# Specularity of a weakly rough wall: limits and scaling

## Problem

Free electrons of Fermi wave number $k_F$ fill the region $z>\zeta(\mathbf R)$, with $\mathbf R=(x,y)$. Their wave function vanishes on the wall $z=\zeta(\mathbf R)$. The height $\zeta$ is a stationary random function with zero mean and correlation $\langle\zeta(\mathbf R)\zeta(0)\rangle=h^2e^{-R^2/\xi^2}$. Its power spectrum is

$$W(q)=\int\langle\zeta(\mathbf R)\zeta(0)\rangle\,e^{-i\mathbf q\cdot\mathbf R}\,d^2R=\pi h^2\xi^2e^{-q^2\xi^2/4},\tag{1}$$

so that $\int W\,d^2q/(2\pi)^2=h^2$.

An electron arrives at the angle $\theta$ from the normal, with parallel wave vector $\mathbf K$ of magnitude $k_F\sin\theta$ and normal wave number $k_z=k_F\cos\theta$. The specularity is $p=|\langle r\rangle|^2$, where $r$ is the amplitude reflected with unchanged $\mathbf K$. Weak roughness means $k_Fh\ll1$ and $h\ll\xi$. Parts (a) to (f) are to be worked to second order in $h$.

- **(a)** Express $1-p$ through $W$.
- **(b)** Reduce the result to dimensionless form and bound it.
- **(c)** Find the limit of short correlation length and its leading correction.
- **(d)** Do the same for long correlation length at a fixed angle.
- **(e)** Do the same for long correlation length at grazing incidence.
- **(f)** Collect the scaling laws and locate the crossovers.
- **(g)** Find the dependence on $h$ beyond second order for $\xi\to\infty$ and Gaussian heights.
- **(h)** Evaluate the results for a free-electron model of the surface of an Ag wiring film, with the assumed parameters $k_F$ = 12 nm⁻¹, $h$ = 0.02 nm and $\xi$ = 1 nm.

## Solution

### (a) Loss of specular flux

The wave function obeys $(\nabla^2+k_F^2)\psi=0$. Write $\psi=\psi_0+\psi_1+\psi_2+\dots$ in powers of $\zeta$, starting from the flat-wall solution

$$\psi_0=e^{i\mathbf K\cdot\mathbf R}\left(e^{-ik_zz}-e^{ik_zz}\right).$$

Expanding the condition $\psi(\mathbf R,\zeta)=0$ about $z=0$ gives, at first order, $\psi_1=-\zeta\,\partial_z\psi_0=2ik_z\zeta\,e^{i\mathbf K\cdot\mathbf R}$ on that plane. The outgoing solution with this boundary value is

$$\psi_1=2ik_z\int\tilde\zeta(\mathbf Q-\mathbf K)\,e^{i\mathbf Q\cdot\mathbf R+iq_zz}\,\frac{d^2Q}{(2\pi)^2},\qquad q_z=\sqrt{k_F^2-Q^2}.$$

Here $\tilde\zeta$ is the Fourier transform of $\zeta$, with $\langle\tilde\zeta(\mathbf q)\tilde\zeta^*(\mathbf q')\rangle=(2\pi)^2\delta(\mathbf q-\mathbf q')W(q)$. For $Q>k_F$ the root $q_z$ is taken positive imaginary, and the wave decays away from the wall.

Since $\partial_z^2\psi_0=0$ at $z=0$, the second-order condition is $\psi_2=-\zeta\,\partial_z\psi_1$. Its average gives

$$\langle r\rangle=-1+2k_z\int W(|\mathbf K-\mathbf Q|)\,q_z\,\frac{d^2Q}{(2\pi)^2}.$$

To second order, $|\langle r\rangle|^2$ contains the real part of the integral, which comes from the disc $Q<k_F$:

$$\boxed{1-p=4k_z\int_{Q<k_F}W(|\mathbf K-\mathbf Q|)\sqrt{k_F^2-Q^2}\,\frac{d^2Q}{(2\pi)^2}}\tag{2}$$

As a check, each propagating component of $\psi_1$ has the mean intensity $4k_z^2W$ and carries normal flux in proportion to $q_z$. Summing over the disc and dividing by the incident flux, proportional to $k_z$, reproduces (2). The diffuse flux therefore equals the flux missing from the specular beam.

### (b) Dimensional analysis

The electron mass and $\hbar$ enter the boundary-value problem through $k_F$. Three lengths, $1/k_F$, $h$ and $\xi$, and one angle remain. The pure number $p$ is thus a function of three groups,

$$\varepsilon=k_Fh,\qquad a=k_F\xi,\qquad c=\cos\theta.$$

Put $\mathbf u=\mathbf Q/k_F$ and $\mathbf s=\mathbf K/k_F$, with $s^2=1-c^2$. Inserting (1) in (2) gives

$$1-p=4\varepsilon^2c\,M(a,c),\qquad M=\frac{a^2}{4\pi}\int_{u<1}\sqrt{1-u^2}\;e^{-a^2|\mathbf u-\mathbf s|^2/4}\,d^2u.\tag{3}$$

The function $M$ is the average of the outgoing direction cosine $f=\sqrt{1-u^2}$, set to zero outside the unit disc, over a normalised Gaussian. This Gaussian is centred on $\mathbf s$ and has the variance $2/a^2$ in each component. The angular integral yields the modified Bessel function $I_0$:

$$M=\frac{a^2}{2}\int_0^1u\sqrt{1-u^2}\;e^{-a^2(u^2+s^2)/4}\,I_0\!\left(\frac{a^2us}{2}\right)du.\tag{4}$$

Two bounds follow from (3). Because $f\le1$, we have $M\le1$. Because the exponential does not exceed 1 and $\int f\,d^2u=2\pi/3$, we have $M\le a^2/6$. Hence $1-p\le4\varepsilon^2c$, and $p\to1$ at grazing incidence for every $a$.

At normal incidence, an integration by parts and the substitution $v=\sqrt{1-u^2}$ turn (4) into

$$M(a,1)=1-\int_0^1e^{-a^2(1-v^2)/4}\,dv,\tag{5}$$

which rises monotonically from 0 to 1 as $a$ grows.

### (c) Regime I: short correlation length

For $a\ll1$ the Gaussian is much wider than the disc, and its exponential can be expanded as $1-a^2|\mathbf u-\mathbf s|^2/4+O(a^4)$. The integrals needed are

$$\int_0^1u\sqrt{1-u^2}\,du=\frac13,\qquad\int_0^1u^3\sqrt{1-u^2}\,du=\frac2{15}.$$

The term $\mathbf u\cdot\mathbf s$ vanishes on angular integration. The mean of $|\mathbf u-\mathbf s|^2$ with the weight $f$ is therefore $2/5+s^2$, and

$$1-p=\frac23\,\varepsilon^2a^2c\left[1-\frac{a^2(2+5s^2)}{20}+O(a^4)\right].\tag{6}$$

In dimensional form the leading term is

$$1-p\simeq\frac23\,h^2\xi^2k_F^3k_z.$$

It contains the roughness through $W(0)=\pi h^2\xi^2$, so walls with equal $h\xi$ are equally specular at this order. The loss vanishes with $a$ because most of the spectrum then couples the incident wave to decaying waves, which carry no flux. Together with the premise $h\ll\xi$, this regime requires $\varepsilon\ll a\ll1$.

### (d) Regime II: long correlation length, fixed angle

For $a\gg1$ the Gaussian is narrow. Its centre lies at the distance $1-s=c^2/(1+s)$ from the rim of the disc. This distance is large compared with the width $\sqrt2/a$ when $ac^2\gg1$, and $f$ can then be expanded about $\mathbf s$.

Odd terms average to zero. The quadratic term contributes half the variance times the Laplacian, so $M=f+\nabla^2f/a^2+\dots$, evaluated at $u=s$. There

$$f=c,\qquad\nabla^2f=f''+\frac{f'}{u}=-\frac1{c^3}-\frac1c.$$

The result is

$$1-p=4\varepsilon^2c^2\left[1-\frac{1+c^2}{a^2c^4}+\dots\right].\tag{7}$$

The leading term, $4h^2k_z^2$, is independent of $\xi$. The correction lowers the loss, and at normal incidence its relative size is $2/a^2$. At small $c$ it grows as $1/(ac^2)^2$, so a large $a$ does not by itself justify (7) at all angles.

### (e) Regime III: long correlation length, grazing incidence

Now let $a\gg1$ and $c\ll1$. The centre of the Gaussian lies at the distance $1-s\simeq c^2/2$ from the rim and its width is $\sqrt2/a$, so it overlaps the rim when $ac^2\lesssim1$. Take $\mathbf s$ along the first axis and write $\mathbf u=(s-2t/a,\;2w/a)$. With $\eta=ac^2/4$,

$$1-u^2=\frac4a\left[\eta+st-\frac{t^2+w^2}{a}\right],$$

and (3) becomes

$$M=\frac{2}{\pi\sqrt a}\iint\sqrt{\eta+st-\frac{t^2+w^2}{a}}\;e^{-t^2-w^2}\,dt\,dw,\tag{8}$$

taken over the region where the radicand is positive. For $a\to\infty$ at fixed $\eta$, $s$ tends to 1 and the last term of the radicand drops out:

$$M\simeq\frac{\Phi(\eta)}{\sqrt a},\qquad\Phi(\eta)=\frac2{\sqrt\pi}\int_{-\eta}^\infty\sqrt{\eta+t}\;e^{-t^2}dt.\tag{9}$$

In this limit, curves of $\sqrt a\,M$ for different $a$ collapse onto one function of $ac^2$. For $\eta\gg1$, expanding the root gives $\Phi\simeq2\sqrt\eta\,[1-1/(16\eta^2)]$. This is $M\simeq c\,[1-1/(a^2c^4)]$, the small-$c$ form of (7), so the two regimes join.

For $\eta\ll1$, expand (8) to first order in $\eta$ and $1/a$. The difference $1-s\simeq2\eta/a$ is of second order in these quantities, and $w^2$ averages to $1/2$:

$$M\simeq\frac2{\sqrt{\pi a}}\int_0^\infty\left[\sqrt t+\frac{\eta-(t^2+1/2)/a}{2\sqrt t}\right]e^{-t^2}dt.$$

Using $\int_0^\infty t^\nu e^{-t^2}dt=\tfrac12\Gamma\!\left(\tfrac{\nu+1}2\right)$ and $\Gamma(5/4)=\Gamma(1/4)/4$, we obtain

$$1-p=4\varepsilon^2c\,\frac{A}{\sqrt a}\left[1+B\left(ac^2-\frac3a\right)+\dots\right].\tag{10}$$

The constants are $A=\Gamma(3/4)/\sqrt\pi$ = 0.691 and $B=\Gamma(1/4)/[8\,\Gamma(3/4)]$ = 0.370.

The loss is linear in $c$ here, whereas it is quadratic in regime II. The reason is that a parallel momentum transfer of order $1/\xi$ gives the outgoing wave a direction cosine of order $a^{-1/2}$, however small the incoming one is.

### (f) Scaling laws and crossovers

| Regime | Conditions | Leading $M$ | Leading $1-p$ |
|---|---|---|---|
| I | $a\ll1$ | $a^2/6$ | $\tfrac23h^2\xi^2k_F^4\,c$ |
| II | $ac^2\gg1$ | $c$ | $4h^2k_F^2\,c^2$ |
| III | $a\gg1$, $ac^2\ll1$ | $A/\sqrt a$ | $4h^2\xi^{-1/2}k_F^{3/2}\,c\,A$ |

Define each crossover as the place where two leading terms are equal.

- **I and II** meet at $a=\sqrt{6c}$. At normal incidence this is $a$ = 2.45, where both leading terms give $M=1$ and (5) gives 0.590.
- **I and III** meet at $a_t=6^{2/5}A^{2/5}$ = 1.77, independent of the angle.
- **II and III** meet at $c_\times=A/\sqrt a$.

The three boundaries share the point $a=a_t$, $c=c_t$, with $c_t=a_t^2/6$ = 0.520. For $c>c_t$, increasing $\xi$ leads from I directly to II. For $c<c_t$ it leads from I to III and then, at $a=A^2/c^2$, to II.

How closely does the full result follow these leading terms? The figure shows $M$ from (4) against $a$ for $c=1$, $c$ = 0.5 and the grazing limit $c=0$, together with the leading terms for $c=1$ and $c=0$, joined at their crossovers. All curves start as $a^2/6$ and round off the corners well below the joined terms; at large $a$ the first two level off at $M=c$, while the grazing curve passes through a maximum and falls as $A/\sqrt a$.

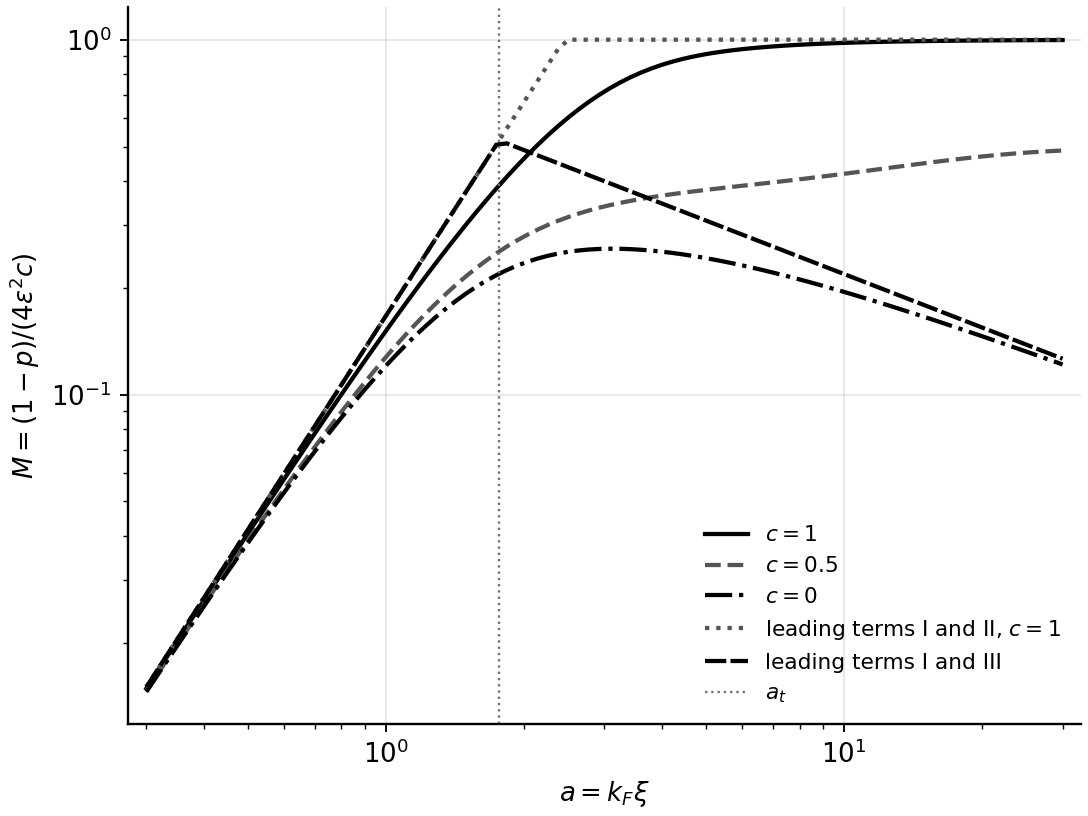

The grazing coefficient $M(a,0)$ grows as $a^2$ for small $a$ and falls as $a^{-1/2}$ for large $a$, so it has a maximum. Solving $\partial M/\partial a=0$ numerically with (4) places it at $a$ = 3.12, where $M$ = 0.258.

### (g) Dependence on the height

Let $\xi\to\infty$ at fixed $h$ and $c>0$, and take each part of the wall to reflect as a flat mirror at its local height. No expansion in $h$ is then needed. The condition $e^{-ik_z\zeta}+re^{ik_z\zeta}=0$ gives $r=-e^{-2ik_z\zeta}$. For Gaussian heights the average is $\langle r\rangle=-e^{-2k_z^2h^2}$, so

$$p=e^{-4\varepsilon^2c^2},\qquad1-p=4\varepsilon^2c^2\left[1-2\varepsilon^2c^2+\dots\right].\tag{11}$$

For $2\varepsilon c\ll1$ the leading term agrees with (7). For $2\varepsilon c\gg1$ the specular beam is exponentially weak and the loss saturates at 1. The crossover is at $2\varepsilon c=1$, that is $h=1/(2k_z)$, where $p=1/e$.

At normal incidence the relative corrections to the common leading term are $2/a^2$ from (7) and $2\varepsilon^2$ from (11). They are equal at $\varepsilon a=k_F^2h\xi=1$, and the height correction is the larger one for $\varepsilon a>1$.

### (h) Numbers for the model surface

The assumed parameters give $\varepsilon$ = 0.240, $a$ = 12 and $h/\xi$ = 0.0200. All values below belong to this model.

The crossover between I and II at normal incidence lies at $\xi$ = 0.204 nm, and the grazing maximum lies at $\xi$ = 0.260 nm. The assumed $\xi$ exceeds both, and the surface is in regime II or III according to the angle. The leading term of (6) would give $1-p$ = 5.53 at normal incidence. That exceeds 1, and its premise $a\ll1$ is not met.

The angular crossover is at $c_\times$ = 0.200, or $\theta$ = 78.5°. An isotropic population of electrons strikes the wall with the flux weight $2c\,dc$. The share of the flux arriving at $c<c_\times$ is therefore $c_\times^2$, or 4.0 %.

The table compares the second-order loss from (3) and (4) with its expansions.

| $c$ | $\theta$ (degrees) | $ac^2$ | $1-p$ from (3), (4) | $4\varepsilon^2c^2$ | Expansion with correction |
|---|---|---|---|---|---|
| 1 | 0 | 12 | 0.227 | 0.230 | 0.227 from (7) |
| 0.8 | 36.9 | 7.68 | 0.143 | 0.147 | 0.143 from (7) |
| 0.5 | 60.0 | 3 | 0.0498 | 0.0576 | 0.0496 from (7) |
| 0.200 | 78.5 | 0.478 | 0.00991 | 0.00918 | crossover |
| 0.1 | 84.3 | 0.120 | 0.00437 | 0.00230 | 0.00438 from (10) |
| 0.03 | 88.3 | 0.0108 | 0.00126 | 2.07 × 10⁻⁴ | 0.00126 from (10) |

In the first two and the last two rows, the corrected expansions agree with the integral to within 1 %. In the last row the loss is 6.07 times the regime II term $4\varepsilon^2c^2$.

Doubling $\xi$ multiplies the loss by 1.01 at normal incidence and by 0.742 in the grazing limit, so the two ends of the angular range respond in opposite directions. Doubling $h$ quadruples the second-order loss at every angle.

The height crossover at normal incidence lies at $h$ = 0.0417 nm, above the assumed height. Since $\varepsilon a$ = 2.88 exceeds 1, the height correction of 11.5 % is larger there than the correlation-length correction of 1.39 %. At normal incidence the second-order formula (2) gives $p$ = 0.773, and the Gaussian-height limit (11) gives $p$ = 0.794.